# The first quantum correction to isotope effects, the rule of the geometric mean and its leading violation

## 1. Premises and notation

Isotopologues are molecules that differ in the isotopes at their nuclear sites. Four premises are used.

- **P1.** All isotopologues of a molecule move on one Born–Oppenheimer potential $U$, which is unchanged by rigid translations and rotations. Its minimum is the zero of energy.
- **P2.** The molecules form an ideal gas in equilibrium at temperature $T$ in a volume $V$. Write $\beta=1/k_BT$.
- **P3.** Each molecule is a rigid rotor with harmonic vibrations. Translation and rotation are classical; the vibrations are quantised. Identical nuclei are accounted for by the symmetry number $s$, the number of distinct permutations of identical nuclei that rotations produce, the identity included. Nuclear spin gives one constant factor per nucleus, which cancels in an exchange reaction and is left out.
- **P4.** Where a power series in $\hbar\beta$ is used, every vibration of every isotopologue compared has $\hbar\beta\omega<2\pi$, with $\omega$ its angular frequency.

The molecule has $N$ nuclei with masses $m_j$ and inverse masses $w_j=1/m_j$. Let $x_{j\alpha}$ be the displacement of nucleus $j$ along the Cartesian axis $\alpha$. The force constants at the minimum are

$$F_{j\alpha,l\gamma}=\frac{\partial^2U}{\partial x_{j\alpha}\,\partial x_{l\gamma}},\qquad \alpha,\gamma\in\{x,y,z\}.$$

They form a symmetric $3N\times3N$ matrix $F$, made of $3\times3$ blocks $F_{jl}$ with $F_{lj}=F_{jl}^{\mathsf T}$. By P1, $F$ does not depend on the masses. It has $n_0$ zero eigenvalues, which belong to the rigid motions: $n_0=6$ for a nonlinear molecule and $n_0=5$ for a linear one. The other eigenvalues are taken to be positive.

Below, $\operatorname{Tr}$ is the trace of a full matrix and $\operatorname{tr}$ that of a block. The symbol $\lVert\cdot\rVert^2$ means the sum of the squares of the nine elements of a block.

Let $M$ be the diagonal matrix that holds each mass three times, and let $W=M^{-1}$. The equations of small motion are $M\ddot x=-Fx$. In the coordinates $q=M^{1/2}x$ they read $\ddot q=-\Lambda q$, with

$$\Lambda=W^{1/2}FW^{1/2}. \tag{1}$$

The eigenvalues of $\Lambda$ are therefore $n_0$ zeros and the $3N-n_0$ squared vibrational frequencies $\omega_i^2$. Define the reduced frequencies $u_i=\hbar\beta\omega_i$.

## 2. Separating the classical mass dependence

By P2 and P3 the molecular partition function is a product of translational, rotational and vibrational factors:

$$Q=\frac{V}{s}\left(\frac{m_{\rm tot}}{2\pi\hbar^2\beta}\right)^{3/2}q_{\rm rot}\prod_i\frac{1}{2\sinh(u_i/2)}. \tag{2}$$

Here $m_{\rm tot}$ is the total mass. Each vibrational factor is the geometric sum of $e^{-(v+1/2)u_i}$ over $v=0,1,2,\dots$, so it includes the zero-point energy. The rotational factor is

- $q_{\rm rot}=\sqrt\pi\,(2/\hbar^2\beta)^{3/2}J$ for a nonlinear molecule, where $J=(I_AI_BI_C)^{1/2}$ holds the principal moments of inertia;
- $q_{\rm rot}=(2/\hbar^2\beta)\,J$ for a linear molecule, where $J=I$ is the moment of inertia.

Split each vibrational factor into its classical value $1/u$ and a quantum correction:

$$\frac{1}{2\sinh(u/2)}=\frac{e^{-g(u)}}{u},\qquad g(u)=\ln\frac{\sinh(u/2)}{u/2}. \tag{3}$$

The classical part of $Q$ then contains the masses in the combination $m_{\rm tot}^{3/2}J/\prod_i\omega_i$. To simplify it, evaluate $\det(F+\varepsilon M)$ for small $\varepsilon$ in two ways.

**First way.** By (1), $F+\varepsilon M=M^{1/2}(\Lambda+\varepsilon)M^{1/2}$. Each zero eigenvalue of $\Lambda$ supplies one factor $\varepsilon$, so

$$\det(F+\varepsilon M)=\varepsilon^{n_0}\prod_jm_j^3\prod_i\omega_i^2+O(\varepsilon^{n_0+1}).$$

**Second way.** Change to a basis chosen without reference to the masses. Its first $n_0$ vectors, the columns of a matrix $R$, are the unit translations and the infinitesimal rotations about fixed perpendicular axes. For a linear molecule take two axes perpendicular to it. The remaining vectors are the columns of a matrix $E$.

Since $FR=0$, the diagonal blocks of the transformed matrix are $\varepsilon R^{\mathsf T}MR$ and $E^{\mathsf T}FE+O(\varepsilon)$, and $E^{\mathsf T}FE$ is positive definite. The off-diagonal blocks are of order $\varepsilon$, so they enter the Schur complement at order $\varepsilon^2$. Hence

$$\det(F+\varepsilon M)=\varepsilon^{n_0}\,\frac{\det(E^{\mathsf T}FE)}{[\det(R\;E)]^2}\,\det(R^{\mathsf T}MR)+O(\varepsilon^{n_0+1}).$$

The fraction is independent of the masses, and $R^{\mathsf T}MR$ is the kinetic-energy matrix of the rigid body. Moving the rotation axes to the centre of mass adds multiples of the translation columns to the rotation columns. Turning them into the principal axes is an orthogonal transformation. Neither step changes the determinant. The matrix is then diagonal, with $m_{\rm tot}$ three times and the moments of inertia, so its determinant is $m_{\rm tot}^3J^2$.

Equating the two leading coefficients and taking the square root gives the Teller–Redlich product rule:

$$\frac{m_{\rm tot}^{3/2}J}{\prod_i\omega_i}=\text{const}\times\prod_jm_j^{3/2}, \tag{4}$$

with one constant for all isotopologues. Insert (3) and (4) into (2):

$$Q=\frac{\mathcal C(T,V)}{s}\prod_jm_j^{3/2}\;e^{-G},\qquad G=\sum_ig(u_i). \tag{5}$$

The factor $\mathcal C$ is common to all isotopologues. The quantum correction is contained in $G$, which tends to zero as $\hbar\beta\to0$.

## 3. Reduced ratio and exchange constant

Label a reference isotopologue 1 and a substituted one 2. Define $f$ as the ratio of their partition functions with the nuclear mass factors removed:

$$f=\frac{Q_2}{Q_1}\prod_j\left(\frac{m_{j,1}}{m_{j,2}}\right)^{3/2}.$$

Removing the symmetry numbers as well gives the reduced partition function ratio $\rho$. By (5),

$$\rho\equiv\frac{s_2}{s_1}f,\qquad \ln\rho=G_1-G_2. \tag{6}$$

Now take a molecule with two hydrogen sites $a$ and $b$ and a remainder X, whose isotopes stay fixed. Consider

$$\mathrm{XH_2+XD_2\rightleftharpoons2\,XHD},\qquad K=\frac{[\mathrm{XHD}]^2}{[\mathrm{XH_2}][\mathrm{XD_2}]}=\frac{Q_{\rm HD}^2}{Q_{\rm HH}\,Q_{\rm DD}}.$$

The last form is the law of mass action for ideal gases. The volume cancels because the number of molecules is unchanged. No energy factor appears because the three species share one zero of energy (P1).

**Symmetry condition.** Let a rotation of $\mathrm{XH_2}$ exchange $a$ and $b$, and let no symmetry operation of the equilibrium framework relate either of them to a site of X.

Two things follow. First, deuterium at $a$ and deuterium at $b$ give the same molecule XHD. Second, the rotations of $\mathrm{XH_2}$ and $\mathrm{XD_2}$ fall into two sets of equal size, those that fix both sites and those that exchange them. The first set survives in XHD and the second does not. Thus $s_{\rm HH}=s_{\rm DD}=2s_{\rm HD}$.

Both sides of the reaction hold the same nuclei, so the mass factors of (5) cancel, and so does $\mathcal C$. The symmetry numbers leave $s_{\rm HH}s_{\rm DD}/s_{\rm HD}^2=4$. Therefore

$$\ln\frac K4=G_{\rm HH}+G_{\rm DD}-2G_{\rm HD}=\ln\rho_a+\ln\rho_b-\ln\rho_{ab}. \tag{7}$$

Here $\rho_a$, $\rho_b$ and $\rho_{ab}$ refer to deuterium at $a$, at $b$ and at both, each with $\mathrm{XH_2}$ as reference.

In the classical limit $G\to0$ and $K\to4$. This is the value for a random distribution of the isotopes. If each site independently holds D with probability $\chi$, the three fractions are $(1-\chi)^2$, $2\chi(1-\chi)$ and $\chi^2$, and these give $K=4$ for any $\chi$ between 0 and 1.

## 4. Expansion in traces

Euler's product for the hyperbolic sine is

$$\frac{\sinh y}{y}=\prod_{n=1}^\infty\left(1+\frac{y^2}{\pi^2n^2}\right).$$

Put $y=u/2$ and take the logarithm:

$$g(u)=\sum_{n=1}^\infty\ln\left(1+\frac{u^2}{c_n}\right),\qquad c_n=(2\pi n)^2. \tag{8}$$

This holds for every real $u$. Under P4, $u^2/c_n<1$ for all $n$, so each logarithm can be expanded. The double series converges absolutely and may be summed over $n$ first. The sums needed are $\sum_nc_n^{-p}=\zeta(2p)/(2\pi)^{2p}$. With $\zeta(2)=\pi^2/6$, $\zeta(4)=\pi^4/90$ and $\zeta(6)=\pi^6/945$,

$$\sum_n\frac1{c_n}=\frac1{24},\qquad\sum_n\frac1{c_n^2}=\frac1{1440},\qquad\sum_n\frac1{c_n^3}=\frac1{60480}. \tag{9}$$

The series of the logarithm supplies the further factors $1$, $-1/2$ and $1/3$:

$$g(u)=\frac{u^2}{24}-\frac{u^4}{2880}+\frac{u^6}{181440}-\cdots \tag{10}$$

Summing over the modes calls for the power sums of the squared frequencies. These are traces of powers of $\Lambda$, to which the zero eigenvalues add nothing. By (1), $WF=W^{1/2}\Lambda W^{-1/2}$ is similar to $\Lambda$, so

$$\sum_i\omega_i^{2p}=\operatorname{Tr}\Lambda^p=\operatorname{Tr}(WF)^p.$$

The block $(j,l)$ of $WF$ is $w_jF_{jl}$. For $p=1$ and $p=2$ this gives

$$\sum_i\omega_i^2=\sum_jw_j\operatorname{tr}F_{jj},\qquad\sum_i\omega_i^4=\sum_{j,l}w_jw_l\operatorname{tr}(F_{jl}F_{lj}).$$

Because $F_{lj}=F_{jl}^{\mathsf T}$, the last trace is a sum of squares:

$$S_{jl}\equiv\operatorname{tr}(F_{jl}F_{lj})=\lVert F_{jl}\rVert^2=\sum_{\alpha,\gamma}F_{j\alpha,l\gamma}^2=S_{lj}. \tag{11}$$

A rotation of the axes acts on each block as an orthogonal similarity transformation. It leaves $\operatorname{tr}F_{jj}$ and $S_{jl}$ unchanged, so neither depends on the choice of axes.

Collecting terms,

$$G=\frac{(\hbar\beta)^2}{24}\sum_jw_j\operatorname{tr}F_{jj}-\frac{(\hbar\beta)^4}{2880}\sum_{j,l}w_jw_lS_{jl}+O\big((\hbar\beta)^6\big). \tag{12}$$

The double sum runs over all ordered pairs, $j=l$ included. The first term is linear in the inverse masses and the second is quadratic. Neither requires the normal modes to be found.

## 5. First quantum correction and the geometric mean

For each site define

$$\Delta_j=\frac1{m_{j,1}}-\frac1{m_{j,2}}.$$

It is positive where isotopologue 2 has the heavier isotope and zero where nothing is substituted. Insert the first term of (12) into (6). The force constants are the same in both molecules, so

$$\ln\rho=\frac{(\hbar\beta)^2}{24}\sum_j\Delta_j\operatorname{tr}F_{jj}+O\big((\hbar\beta)^4\big). \tag{13}$$

For substitution at a single site, from mass $m_1$ to mass $m_2$, this is the **first quantum correction**:

$$\boxed{\ln\left[\frac{s_2}{s_1}f\right]=\frac1{24}\left(\frac{\hbar}{k_BT}\right)^2\left(\frac1{m_1}-\frac1{m_2}\right)(F_{xx}+F_{yy}+F_{zz})+O\big((\hbar\beta)^4\big)} \tag{14}$$

Here $F_{xx}$, $F_{yy}$ and $F_{zz}$ are the diagonal force constants of the substituted nucleus. Each is the stiffness felt when that nucleus is displaced and all others are held fixed. Three consequences follow at this order.

**Sign.** The diagonal elements of a positive semidefinite matrix are not negative. Substitution by a heavier isotope therefore gives $\ln\rho\ge0$.

For an exchange between two different molecules, $\mathrm{YH+ZD\rightleftharpoons YD+ZH}$, the equilibrium constant is $f_{\rm Y}/f_{\rm Z}$. Apart from symmetry numbers this is $\rho_{\rm Y}/\rho_{\rm Z}$. By (14), the heavy isotope favours the site with the larger sum $F_{xx}+F_{yy}+F_{zz}$.

**Additivity.** The term of site $j$ in (13) contains no mass of any other site. The effect of a substitution is thus independent of the isotopes elsewhere in the molecule. If $\rho_j$ is the ratio for substitution at $j$ alone,

$$\ln\rho=\sum_j\ln\rho_j+O\big((\hbar\beta)^4\big). \tag{15}$$

**Geometric mean.** Let $L$ sites be related by symmetry operations of the framework. Their diagonal blocks are related by orthogonal similarity transformations and have equal traces. Making the same substitution at $p$ of them gives $p$ equal terms in (15). Write $\rho^{(p)}$ for the resulting ratio, with $\rho^{(0)}=1$. To order $(\hbar\beta)^2$,

$$\rho^{(p)}=\big[\rho^{(0)}\big]^{1-p/L}\big[\rho^{(L)}\big]^{p/L}. \tag{16}$$

This is the **rule of the geometric mean**. For $L=2$ and $p=1$ it says that the reduced ratio of XHD is the geometric mean of those of $\mathrm{XH_2}$ and $\mathrm{XD_2}$. By (7), $\ln(K/4)$ then has no term in $T^{-2}$, although each $\ln\rho$ has one.

## 6. The leading violation

Keep the second term of (12). Let $w_j$ denote the inverse masses of the reference molecule, so that those of the substituted molecule are $w_j-\Delta_j$. The change in a product of two inverse masses is

$$w_jw_l-(w_j-\Delta_j)(w_l-\Delta_l)=w_j\Delta_l+\Delta_jw_l-\Delta_j\Delta_l.$$

Multiply by $S_{jl}$ and sum. Since $S_{jl}$ is symmetric, the first two terms give equal sums. The fourth-order part of $\ln\rho$ is therefore

$$[\ln\rho]_4=-\frac{(\hbar\beta)^4}{2880}\left[2\sum_{j,l}S_{jl}w_j\Delta_l-\sum_{j,l}S_{jl}\Delta_j\Delta_l\right]. \tag{17}$$

For substitution at site $l$ alone, every other $\Delta$ vanishes, and (17) becomes

$$[\ln\rho_l]_4=-\frac{(\hbar\beta)^4}{2880}\left[2\Delta_l\sum_jS_{jl}w_j-S_{ll}\Delta_l^2\right]. \tag{18}$$

Sum (18) over $l$ and subtract the result from (17). The terms linear in $\Delta$ cancel, and so do the diagonal terms $S_{ll}\Delta_l^2$. The terms with $j\ne l$ remain. Each pair of sites occurs twice among them, which doubles the coefficient. The second-order parts cancel by (15), so

$$\ln\rho-\sum_j\ln\rho_j=\frac{(\hbar\beta)^4}{1440}\sum_{j<l}S_{jl}\Delta_j\Delta_l+O\big((\hbar\beta)^6\big). \tag{19}$$

The first departure from additivity is a sum over pairs of substituted sites. Each pair enters through the block of force constants that couples its two members.

For the exchange reaction there is one pair, with $\Delta_a=\Delta_b=1/m_{\rm H}-1/m_{\rm D}$. The right side of (7) is the negative of the left side of (19). This gives the **leading violation of the rule**:

$$\boxed{\ln\frac K4=-\frac1{1440}\left(\frac{\hbar}{k_BT}\right)^4\left(\frac1{m_{\rm H}}-\frac1{m_{\rm D}}\right)^2S+O\big((\hbar\beta)^6\big)} \tag{20}$$

with

$$S=S_{ab}=\sum_{\alpha,\gamma}\left(\frac{\partial^2U}{\partial x_{a\alpha}\,\partial x_{b\gamma}}\right)^2.$$

The sum has nine terms: the block $F_{ab}$ is counted once, and its transpose is not counted again. Equation (20) rests on P1–P4 and on the symmetry condition of Section 3.

The leading violation falls as $T^{-4}$ and is quadratic in the difference of the inverse masses. It contains neither the masses of X nor the diagonal blocks $F_{aa}$ and $F_{bb}$ that fix the first correction. For $S>0$ it lowers $K$ below 4, so the mixed species is less abundant than in a random distribution.

## 7. The sign without the expansion

The inequality $K\le4$ follows without P4. Define $t_n=(\hbar\beta)^2/c_n$ and sum (8) over the modes. The product of $1+t_n\omega_i^2$ over the modes is a determinant, to which each zero eigenvalue contributes a factor 1:

$$G=\sum_{n=1}^\infty G^{(n)},\qquad G^{(n)}=\ln\det(1+t_nWF). \tag{21}$$

The eigenvalues of $WF$ are not negative, so $1+t_nWF$ is invertible. Define

$$\Phi_n=F(1+t_nWF)^{-1}.$$

From $(1+t_nFW)F=F(1+t_nWF)$ it follows that $\Phi_n=(1+t_nFW)^{-1}F$. This is the transpose of the defining expression, so $\Phi_n$ is symmetric.

Treat $w_a$ and $w_b$ as continuous variables. Then $\partial W/\partial w_a=P_a$, the projector on the three coordinates of site $a$, and likewise for $b$. Jacobi's formula for the derivative of a determinant and the rule for the derivative of an inverse give

$$\frac{\partial G^{(n)}}{\partial w_a}=t_n\operatorname{Tr}(P_a\Phi_n),\qquad\frac{\partial\Phi_n}{\partial w_b}=-t_n\Phi_nP_b\Phi_n.$$

Combine the two and use the symmetry of $\Phi_n$:

$$\frac{\partial^2G^{(n)}}{\partial w_a\,\partial w_b}=-t_n^2\operatorname{Tr}(P_a\Phi_nP_b\Phi_n)=-t_n^2\,\lVert(\Phi_n)_{ab}\rVert^2. \tag{22}$$

Let $w_{\rm H}=1/m_{\rm H}$ and $w_{\rm D}=1/m_{\rm D}$. The integral of a mixed second derivative over a square is the alternating sum of the function's values at the corners. For the square with sides from $w_{\rm D}$ to $w_{\rm H}$, that sum is the combination HH + DD − HD − DH in (7). Hence

$$\ln\frac K4=-\sum_{n=1}^\infty t_n^2\int_{w_{\rm D}}^{w_{\rm H}}\!\!\int_{w_{\rm D}}^{w_{\rm H}}\lVert(\Phi_n)_{ab}\rVert^2\,dw_a\,dw_b. \tag{23}$$

The integrand is a sum of squares. Under P1–P3 and the symmetry condition, $K\le4$ at every temperature.

At high temperature, $\Phi_n=F-t_nFWF+O(t_n^2)$. The first term makes the integrand equal to $S$. The square has area $(w_{\rm H}-w_{\rm D})^2$, and $\sum_nt_n^2=(\hbar\beta)^4\sum_nc_n^{-2}$, with the last sum given by (9). Equation (23) thus reproduces (20).

If the two sites are not coupled directly, $F_{ab}=0$, then $(\Phi_n)_{ab}$ is of order $t_n$. The summand of (23) is then of order $t_n^4$, and the rule of the geometric mean holds through order $(\hbar\beta)^6$.

## 8. The diatomic case

For $\mathrm{H_2+D_2\rightleftharpoons2\,HD}$ the remainder X is absent. The symmetry numbers are 2, 2 and 1, and the symmetry condition is met. Put the bond along $z$, with force constant $\kappa$. To second order in the displacements,

$$U=\tfrac12\kappa\,(x_{az}-x_{bz})^2.$$

Each block of $F$ has a single nonzero element, the $zz$ element. It equals $\kappa$ in $F_{aa}$ and $F_{bb}$, and $-\kappa$ in $F_{ab}$. So

$$F_{xx}+F_{yy}+F_{zz}=\kappa,\qquad S=\kappa^2.$$

There is one vibration, and its squared frequency is the whole trace of $\Lambda$: $\omega^2=\kappa(w_a+w_b)$. The three squared reduced frequencies are therefore equally spaced:

$$u_{\rm HH}^2=u_{\rm HD}^2+d,\qquad u_{\rm DD}^2=u_{\rm HD}^2-d,\qquad d=(\hbar\beta)^2\kappa\,(w_{\rm H}-w_{\rm D}). \tag{24}$$

With $\mathrm{H_2}$ as reference, the leading terms of (13) and (20) become

$$\ln\rho_{\rm HD}\simeq\frac d{24},\qquad\ln\rho_{\rm DD}\simeq\frac d{12},\qquad\ln\frac K4\simeq-\frac{d^2}{1440}. \tag{25}$$

The unexpanded result follows from (3) and (7):

$$\frac K4=\frac{u_{\rm HD}^2}{u_{\rm HH}\,u_{\rm DD}}\;\frac{\sinh(u_{\rm HH}/2)\,\sinh(u_{\rm DD}/2)}{\sinh^2(u_{\rm HD}/2)}. \tag{26}$$

The bond length does not appear in it.

**Error of the leading term.** Insert (8) into (7). By (24),

$$(c_n+u_{\rm HH}^2)(c_n+u_{\rm DD}^2)=(c_n+u_{\rm HD}^2)^2-d^2,$$

so that

$$\ln\frac K4=\sum_{n=1}^\infty\ln(1-y_n^2),\qquad y_n=\frac{d}{c_n+u_{\rm HD}^2}. \tag{27}$$

Since $u_{\rm DD}^2>0$, we have $0<d<u_{\rm HD}^2$ and hence $0<y_n<1$. In that range

$$y_n^2<-\ln(1-y_n^2)<\frac{y_n^2}{1-y_n^2}.$$

The right member equals $d^2/[(c_n+u_{\rm HH}^2)(c_n+u_{\rm DD}^2)]$, which is less than $d^2/c_n^2$. For the left member use $(1+\xi)^{-2}>1-2\xi$, valid for $\xi>0$, with $\xi=u_{\rm HD}^2/c_n$. Together,

$$\frac{d^2}{c_n^2}-\frac{2d^2u_{\rm HD}^2}{c_n^3}<-\ln(1-y_n^2)<\frac{d^2}{c_n^2}.$$

Sum over $n$ and divide by $d^2\sum_nc_n^{-2}$. Since (9) gives $2\sum_nc_n^{-3}\big/\sum_nc_n^{-2}=1/21$,

$$1-\frac{u_{\rm HD}^2}{21}<\eta<1,\qquad\eta\equiv\frac{\ln(K/4)}{-d^2\sum_nc_n^{-2}}. \tag{28}$$

These bounds do not use P4. Within P1–P3, the leading term overstates the size of the violation at every temperature, and $\eta\to1$ as $T\to\infty$.

## 9. Numerical illustration: H₂ + D₂ ⇌ 2 HD at high temperature

Take $m_{\rm H}$ = 1.008 amu and $m_{\rm D}$ = 2.014 amu. Model the bond by an assumed force constant $\kappa$ = 600 N/m. All results below are those of this model under P1–P3.

The inverse masses differ by $w_{\rm H}-w_{\rm D}$ = 0.496 amu⁻¹. The vibrational temperatures $\theta=\hbar\omega/k_B$ are 6467 K for H₂, 5602 K for HD and 4575 K for D₂. The highest is that of H₂, so P4 requires $T>\theta_{\rm HH}/2\pi$ = 1029 K.

At $T$ = 2000 K this condition is met. The reduced frequencies $u=\theta/T$ are $u_{\rm HH}$ = 3.234, $u_{\rm HD}$ = 2.801 and $u_{\rm DD}$ = 2.288. Equation (24) gives $d$ = 2.612.

- **First correction.** By (25), $\ln\rho_{\rm HD}\simeq$ 0.1088 and $\ln\rho_{\rm DD}\simeq$ 0.2176. The second is twice the first, so $K=4$ at this order.
- **Leading violation.** By (25), $\ln(K/4)\simeq$ −0.00474, which gives $K\simeq$ 3.9811.
- **Unexpanded values.** By (3) and (6), $\ln\rho_{\rm HD}$ = 0.09518 and $\ln\rho_{\rm DD}$ = 0.19374. Then $\ln(K/4)=2\ln\rho_{\rm HD}-\ln\rho_{\rm DD}$ = −0.00338 and $K$ = 3.9865, in agreement with (26).

The departure from additivity is 1.7 percent of $\ln\rho_{\rm DD}$. The table follows the same model through four temperatures, all of which satisfy P4.

| $T$ (K) | $\ln(K/4)$ from (25) | $\ln(K/4)$ from (26) | $1-u_{\rm HD}^2/21$ | $\eta$ | $K$ from (26) |
|---|---|---|---|---|---|
| 1500 | −0.0150 | −0.00857 | 0.336 | 0.572 | 3.9659 |
| 2000 | −0.00474 | −0.00338 | 0.626 | 0.714 | 3.9865 |
| 3000 | −9.36 × 10⁻⁴ | −7.99 × 10⁻⁴ | 0.834 | 0.854 | 3.9968 |
| 4000 | −2.96 × 10⁻⁴ | −2.70 × 10⁻⁴ | 0.907 | 0.913 | 3.9989 |

In each row $K$ is below 4 and $\eta$ lies between the bounds (28). Both rise with temperature. By (28), $\eta$ exceeds $9/10$ once $u_{\rm HD}^2\le21/10$, which for this model means $T\ge$ 3866 K. The last row lies in that range, and there the unexpanded $\ln(K/4)$ is 91.3 percent of the $T^{-4}$ term in (20).

The unexpanded $-\ln(K/4)$ from (26) is compared with its leading term from (25) in the figure, as a function of temperature on logarithmic axes, for H₂ + D₂ ⇌ 2 HD with $\kappa$ = 600 N/m. The leading term is a straight line of slope $-4$ that lies above the unexpanded curve at every temperature, and above 3866 K the two differ by less than a tenth of the leading term. Below the limit of P4 at 1029 K the unexpanded violation grows far more slowly on cooling than $T^{-4}$, and the leading term overstates it by a rapidly increasing factor.

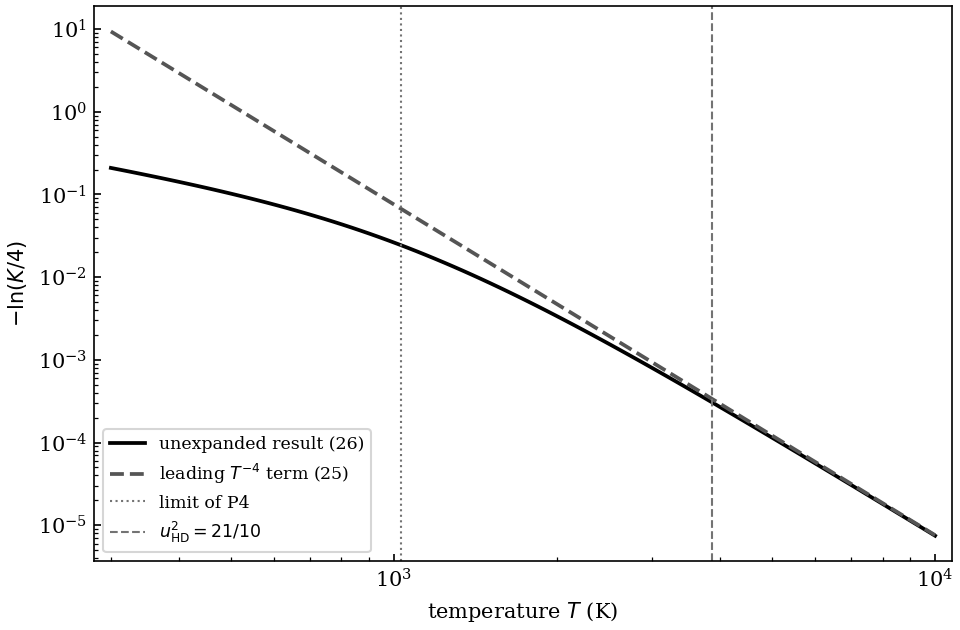

